Dear Marta,

Your anneal series on Co/Co₂Si/Si can tell us how fast the interfaces of CoSi let atoms through, even though the fitted readings come from films without any CoSi. The readings below are made up for this exercise and rounded as data are. They belong to one temperature, with unreacted Co left throughout and no silicide at $t=0$.

| Time (s) | Co₂Si thickness (nm) | Use |
|---|---|---|
| 60 | 22 | fit |
| 150 | 44 | check |
| 300 | 70 | fit |

CoSi begins to grow between Co₂Si and Si when the Co₂Si thickness is $x_c=$ 80 nm. The standard errors are 0.5 nm for each thickness in the table and 2 nm for $x_c$. I take them as independent and the times as free of error.

**The model**

Co moves through Co₂Si with flux $J_2$, in atoms per area and time. Through CoSi either Co moves towards Si or Si moves towards Co, with flux $J_1$. Transport is quasi-steady, both phases are stoichiometric, and CoSi nucleates freely.

Let $\Delta C_2$ be the difference between the equilibrium Co concentrations at the two edges of Co₂Si, $D_2$ the diffusivity and $\kappa_2$ the combined rate constant of its two interfaces. Diffusion uses up $J_2x/D_2$ of $\Delta C_2$, and the rest drives the interfaces:

$$J_2=\kappa_2\left(\Delta C_2-\frac{J_2x}{D_2}\right)\quad\Rightarrow\quad J_2=\frac{\kappa_2\Delta C_2}{1+x\kappa_2/D_2}.$$

I assume that a very thin CoSi layer leaves $\kappa_2$ and $\Delta C_2$ unchanged. CoSi obeys the same kind of law, so its flux at vanishing thickness is $F_1=\kappa_1\Delta C_1$.

**When CoSi can grow**

Let $n_2$ and $n_1$ be the numbers of Co₂Si and CoSi formula units per area. With both layers present, $J_2$ Co atoms and $J_1$ Si atoms are bound per area and time, whichever species crosses CoSi:

$$2\dot n_2+\dot n_1=J_2,\qquad \dot n_2+\dot n_1=J_1.$$

Hence $\dot n_2=J_2-J_1$ and $\dot n_1=2J_1-J_2$. A thin CoSi layer has $J_1=F_1$. It shrinks while $J_2>2F_1$ and grows once $J_2<2F_1$. Setting $J_2=2F_1$ gives the Gösele–Tu critical thickness

$$x_c=\frac{1}{2}\,\frac{D_2\Delta C_2}{\kappa_1\Delta C_1}-\frac{D_2}{\kappa_2},$$

provided the right-hand side is positive. At this point $\dot n_2=F_1>0$, so just beyond it both silicides grow.

**From readings to parameters**

Before the onset each Co₂Si unit takes two Co atoms. With $\Omega$ the volume per Co₂Si unit,

$$\frac{dx}{dt}=\frac{\Omega J_2}{2}=\frac{v_0}{1+x/L},\qquad v_0=\frac{\Omega\kappa_2\Delta C_2}{2},\qquad L=\frac{D_2}{\kappa_2}.$$

Integration from $x=0$ gives

$$\frac{t}{x}=a+bx,\qquad a=\frac1{v_0},\qquad b=\frac1{2v_0L}.$$

The two fit readings yield $a=$ 2.01 s/nm and $b=$ 0.0325 s/nm², and so $v_0=$ 0.497 nm/s and $L=$ 31.0 nm. For the check reading the law predicts 43.7 nm, which agrees with the table within its standard error.

At the onset $J_2=2F_1$, so the growth speed of Co₂Si there is $\Omega F_1$ itself:

$$\Omega F_1=\frac1S,\qquad S=a+2bx_c.$$

This gives $\Omega F_1=$ 0.139 nm/s. The ratio of the two interface-limited fluxes is

$$\rho=\frac{\kappa_2\Delta C_2}{\kappa_1\Delta C_1}=2\left(1+\frac{x_c}{L}\right)=7.16.$$

**How the errors carry through**

Number the fit readings 1 and 2 in order of time. Varying $ax_i+bx_i^2=t_i$ at fixed $t_i$ gives

$$\delta a+x_i\,\delta b=-e_i,\qquad e_i=\frac{(a+2bx_i)\,\delta x_i}{x_i}.$$

Solving the pair,

$$\delta a=-\frac{x_2e_1-x_1e_2}{x_2-x_1},\qquad \delta b=\frac{e_1-e_2}{x_2-x_1},$$

$$\delta S=\frac{(2x_c-x_2)e_1-(2x_c-x_1)e_2}{x_2-x_1}+2b\,\delta x_c.$$

To first order, $\delta v_0/v_0=-\delta a/a$, $\delta L/L=\delta a/a-\delta b/b$ and $\delta(\Omega F_1)/(\Omega F_1)=-\delta S/S$. For the ratio,

$$\frac{\delta\rho}{\rho}=\frac{\delta x_c-x_c\,\delta L/L}{L+x_c}.$$

I collect the coefficient of each independent reading error first, and then add the contributions in quadrature:

| Quantity | Value | Standard error |
|---|---|---|
| $v_0$ (nm/s) | 0.497 | 0.029 |
| $L$ (nm) | 31.0 | 3.5 |
| $\Omega F_1$ (nm/s) | 0.139 | 0.0046 |
| $\rho$ | 7.16 | 0.60 |

The relative error of $\Omega F_1$ is 3.3 %, against 11 % for $L$. A thickness error that raises $v_0$ lowers $L$, and the two shifts partly cancel in $\Omega F_1=v_0/(1+x_c/L)$. Treating $v_0$ and $L$ as independent would give 10 %, more than twice the correct figure. So please carry the reading errors themselves through to $\Omega F_1$, rather than the tabulated errors of $v_0$ and $L$.

The standard error of each fit thickness is varied in the plot, while the readings themselves, $x_c=$ 80 nm and its standard error of 2 nm stay fixed. Without thickness errors both treatments give the same relative error of $\Omega F_1$, which then comes from $x_c$ alone. As the thickness errors grow, the curve that takes $v_0$ and $L$ as independent rises much faster, and at your 0.5 nm the two are already well apart.

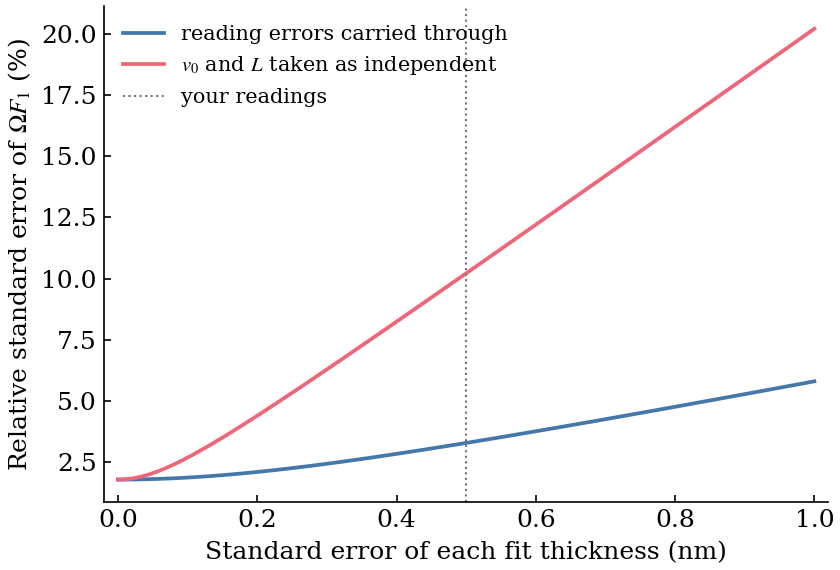

Yours,
Henrik